**Charge separatrix for transient latch-up**

A p-type substrate with an n-well contains two coupled bipolar transistors. The npn has an n⁺ source in the substrate as emitter, the substrate as base and the well as collector. The pnp has a p⁺ source in the well as emitter, the well as base and the substrate as collector. Each collector therefore feeds the base of the other transistor. A short disturbance leaves charge in the bases, and the question is whether the pair then turns on by itself or returns to rest. The answer is the sign of one weighted sum of the deviations of the two base charges from their threshold values.

**Premises and conventions**

Q_n ≥ 0 is the magnitude of the excess majority charge stored in the npn base, and Q_p ≥ 0 is the same quantity for the pnp base. All currents are counted as positive magnitudes in their forward direction. Time t = 0 is the end of the disturbance. The model rests on five premises.

1. Both transistors are in forward-active operation and follow quasi-static charge control. The collector currents are Q_n/τ_Fn and Q_p/τ_Fp. The base currents are Q_n/τ_Bn + dQ_n/dt and Q_p/τ_Bp + dQ_p/dt. The four times are positive constants, and the current gains are β_n = τ_Bn/τ_Fn and β_p = τ_Bp/τ_Fp.

2. A resistor shunts each base–emitter junction: the substrate resistance for the npn, the well resistance for the pnp. A conducting emitter junction holds its voltage at a constant turn-on value. The shunt currents with the emitters on are then positive constants, I_n at the npn and I_p at the pnp.

3. An emitter whose junction voltage is below the turn-on value injects nothing, and its base charge is zero. Charge on junction capacitances is left out.

4. No external current enters either base after t = 0.

5. The loop gain satisfies β_nβ_p > 1.

"Recovery" means that both charges reach zero and stay there. "Latching" means that the forward-active equations carry both charges past any preset level; such growth is taken to end in the saturated on-state.

**Charge balance**

The pnp collector current enters the substrate, where it supplies the npn base current and the npn shunt. The npn collector current does the same for the pnp. With both emitters on,

dQ_n/dt = Q_p/τ_Fp − Q_n/τ_Bn − I_n,  (1)
dQ_p/dt = Q_n/τ_Fn − Q_p/τ_Bp − I_p.  (2)

A rule is needed where a charge is zero. Let Q_p = 0. If the supply Q_n/τ_Fn is at most I_p, the well resistor can carry all of it without exceeding the turn-on voltage, so Q_p stays at zero. If the supply exceeds I_p, the resistor alone would need more than the turn-on voltage. The junction then conducts, and (2) applies with dQ_p/dt > 0. The same rule holds for Q_n = 0, with supply Q_p/τ_Fp and shunt current I_n.

**The threshold state**

Let Q_nT and Q_pT be the charges at which both derivatives in (1) and (2) vanish:

Q_pT/τ_Fp = Q_nT/τ_Bn + I_n,  (3)
Q_nT/τ_Fn = Q_pT/τ_Bp + I_p.  (4)

Write C_n = Q_nT/τ_Fn and C_p = Q_pT/τ_Fp. Then (3) reads C_p = C_n/β_n + I_n, and (4) reads C_n = C_p/β_p + I_p. Inserting the first into the second gives

C_n [1 − 1/(β_nβ_p)] = I_p + I_n/β_p.

Solving for C_n, and exchanging the roles of n and p for C_p, gives

Q_nT = τ_Bn (I_n + β_p I_p)/(β_nβ_p − 1),
Q_pT = τ_Bp (I_p + β_n I_n)/(β_nβ_p − 1).  (5)

Both charges are positive because β_nβ_p > 1.

**Growth and decay rates**

Define the deviations δQ_n = Q_n − Q_nT and δQ_p = Q_p − Q_pT. Subtracting the steady equations from (1) and (2) removes the constant shunt currents:

dδQ_n/dt = −δQ_n/τ_Bn + δQ_p/τ_Fp,
dδQ_p/dt = δQ_n/τ_Fn − δQ_p/τ_Bp.  (6)

Equations (1) and (2) are linear apart from constants, so (6) holds for deviations of any size while both emitters are on.

A solution proportional to exp(λt) requires

(λ + 1/τ_Bn) δQ_n = δQ_p/τ_Fp,
(λ + 1/τ_Bp) δQ_p = δQ_n/τ_Fn.

If one amplitude vanished, the other would vanish too. For a nonzero solution the two equations can therefore be multiplied and the amplitudes cancelled:

(λ + 1/τ_Bn)(λ + 1/τ_Bp) = 1/(τ_Fn τ_Fp).  (7)

The roots of this quadratic equation are

λ = −½(1/τ_Bn + 1/τ_Bp) ± √[¼(1/τ_Bn − 1/τ_Bp)² + 1/(τ_Fn τ_Fp)].  (8)

Both are real. Their product is 1/(τ_Bn τ_Bp) − 1/(τ_Fn τ_Fp), which is negative because β_nβ_p > 1. One root is thus positive and the other negative. Call the positive root s and the negative root −r. The sum of the roots gives

r = s + 1/τ_Bn + 1/τ_Bp.

The positive root makes the threshold state unstable. Two abbreviations shorten what follows:

a = s + 1/τ_Bn,  b = s + 1/τ_Bp.

Both are positive, (7) gives ab = 1/(τ_Fn τ_Fp), and a + b = s + r.

**The combination that grows**

Seek a constant k for which δQ_n + k δQ_p grows purely at the rate s. By (6), its derivative is

(−1/τ_Bn + k/τ_Fn) δQ_n + (1/τ_Fp − k/τ_Bp) δQ_p.

The coefficient of δQ_n must equal s, so k = aτ_Fn. Division of the combination by τ_Fn gives

W = δQ_n/τ_Fn + (s + 1/τ_Bn) δQ_p.  (9)

The coefficient of δQ_p must also agree. Direct differentiation of (9) gives

dW/dt = (a − 1/τ_Bn) δQ_n/τ_Fn + [1/(τ_Fn τ_Fp) − a/τ_Bp] δQ_p.

The first bracket is s. The second is ab − a/τ_Bp = a(b − 1/τ_Bp) = as. Hence

dW/dt = sW.  (10)

The same construction with −r in place of s replaces a by −r + 1/τ_Bn = −b. It gives the decaying combination

Z = δQ_n/τ_Fn − b δQ_p,  dZ/dt = −rZ.  (11)

Subtracting Z from W isolates δQ_p, and forming bW + aZ isolates δQ_n. With initial values W₀ and Z₀,

δQ_n(t) = τ_Fn [bW₀ exp(st) + aZ₀ exp(−rt)]/(a + b),
δQ_p(t) = [W₀ exp(st) − Z₀ exp(−rt)]/(a + b).  (12)

The growing terms of both charges have the sign of W₀. It remains to show that this sign decides the outcome even when an emitter turns off on the way.

**Positive W: the pair latches**

Suppose W > 0 at a point with Q_p = 0. There δQ_p = −Q_pT, so (9) requires δQ_n/τ_Fn > aQ_pT. With (4),

Q_n/τ_Fn > Q_nT/τ_Fn + aQ_pT = I_p + Q_pT/τ_Bp + aQ_pT > I_p.

The supply exceeds the shunt current, so Q_p rises.

Suppose instead W > 0 at a point with Q_n = 0. Then aδQ_p > Q_nT/τ_Fn. Since 1/(aτ_Fn) = bτ_Fp, this means δQ_p/τ_Fp > bQ_nT. With (3),

Q_p/τ_Fp > I_n + Q_nT/τ_Bn + bQ_nT > I_n,

so Q_n rises. The point with both charges zero has W < 0 and does not occur here.

A charge that fell back to zero would have to arrive there with a derivative that is zero or negative. The two inequalities exclude this as long as W > 0, and (10) keeps W positive. Both emitters therefore stay on after t = 0, (12) remains in force, and its growing terms carry both charges past any preset level. The pair latches.

**Negative W: the pair recovers**

Let W₀ < 0. If both emitters stayed on indefinitely, (12) would drive both charges below zero, which contradicts Q_n ≥ 0 and Q_p ≥ 0. One charge therefore reaches zero after a finite time, or is zero from the start with its emitter off.

Let this charge be Q_p. It arrives at zero with dQ_p/dt ≤ 0, so (2) gives Q_n/τ_Fn ≤ I_p. An emitter that is off from the start satisfies the same inequality. Now Q_p stays at zero, and (1) becomes

dQ_n/dt = −Q_n/τ_Bn − I_n < 0.  (13)

The falling Q_n lowers the supply to the pnp further, so the pnp emitter stays off. Because Q_n falls at least at the rate I_n, it reaches zero in a finite time. With both charges zero both supplies are zero, and the pair stays at rest. If Q_n is the first charge to vanish, the same argument holds with n and p exchanged. The pair recovers.

**The separatrix**

For W₀ = 0 the growing terms in (12) are absent. The state moves along the straight line W = 0 into the threshold state, and both charges stay non-negative on the segment between start and threshold. The result is

δQ_n/τ_Fn + (s + 1/τ_Bn) δQ_p > 0: latching,
δQ_n/τ_Fn + (s + 1/τ_Bn) δQ_p < 0: recovery.  (14)

Under the five premises this holds for every initial pair of non-negative charges in the forward-active region.

**A substrate pulse that charges only the npn**

Let the pair be at rest before the pulse. The pulse injects holes into the substrate and is idealised as instantaneous, so that the pnp gathers no charge while it lasts. At t = 0 the state is Q_n = Q₀ and Q_p = 0, hence δQ_n = Q₀ − Q_nT and δQ_p = −Q_pT. Condition (14) becomes Q₀ > Q_c with the critical charge

Q_c = Q_nT + aτ_Fn Q_pT.  (15)

A second form contains the shunt currents directly. Solve (3) for I_n and divide by τ_Fn, solve (4) for I_p and multiply by a, and add:

I_n/τ_Fn + aI_p = (a − 1/τ_Bn) Q_nT/τ_Fn + [1/(τ_Fn τ_Fp) − a/τ_Bp] Q_pT.

The brackets are again s and as, so the right side equals s(Q_nT/τ_Fn + aQ_pT) = sQ_c/τ_Fn. Therefore

Q_c = [I_n + (s + 1/τ_Bn) τ_Fn I_p]/s.  (16)

By (15), Q_c is larger than Q_nT. A pulse that leaves Q₀ between Q_nT and Q_c lifts the npn above its own threshold charge, and the pair still recovers, because the missing pnp charge outweighs the npn excess in W.

**Numerical illustration**

Take a model pair with these assumed parameters:

τ_Fn = 5 ns, τ_Bn = 20 ns,
τ_Fp = 1 ns, τ_Bp = 10 ns,
I_n = 1.4 mA, I_p = 0.7 mA.

The loop gain is β_nβ_p = 40, which satisfies premise 5. Equation (8) gives s = 0.373 ns⁻¹ and r = 0.523 ns⁻¹. Equation (5) gives the threshold charges Q_nT = 4.31 pC and Q_pT = 1.62 pC. From (16), the critical charge for a pulse into the npn alone is

Q_c = 7.72 pC.

Consider first a pulse that leaves Q₀ = 6 pC. This lies above Q_nT but below Q_c. The weighted sum is W₀ = −0.345 mA, so the pair must recover. The course of the recovery follows from (12). Here W₀ < 0 and Z₀ = 1.10 mA > 0. Both time-dependent terms of Q_p are then concave functions of time, so Q_p rises from zero and returns to zero once, at t₁ = 3.50 ns. Both time-dependent terms of Q_n fall, and at t₁ the npn still holds Q₁ = 1.37 pC. Its collector current is then 0.275 mA, less than I_p, so the pnp emitter stays off. Integration of (13) from Q₁ to zero gives the remaining time

t₂ = τ_Bn ln[1 + Q₁/(I_n τ_Bn)] = 0.958 ns.

Both bases are empty at t₁ + t₂ = 4.45 ns.

A second pulse leaves Q₀ = 9 pC, which is above Q_c. Now W₀ = 0.255 mA is positive, and the pair latches. At t = 10 ns the forward-active solution (12) gives Q_n = 32.4 pC and Q_p = 13.5 pC, both above their threshold values and growing.

Which pairs of initial base charges make this model pair latch? The plot shows the separatrix W = 0 in the plane of the two charges, with the four times and both shunt currents fixed at the values assumed above; states above the line latch and states below it recover. Both pulses start on the axis Q_p = 0 and above Q_nT, but only the second, with Q₀ = 9 pC, lies above the separatrix, which meets this axis at Q_c = 7.72 pC.

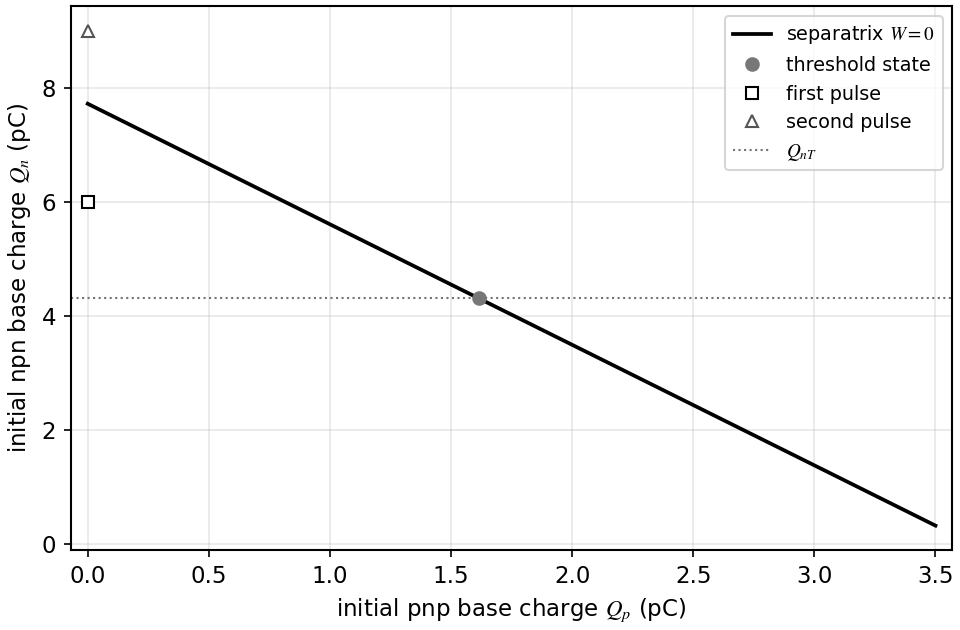

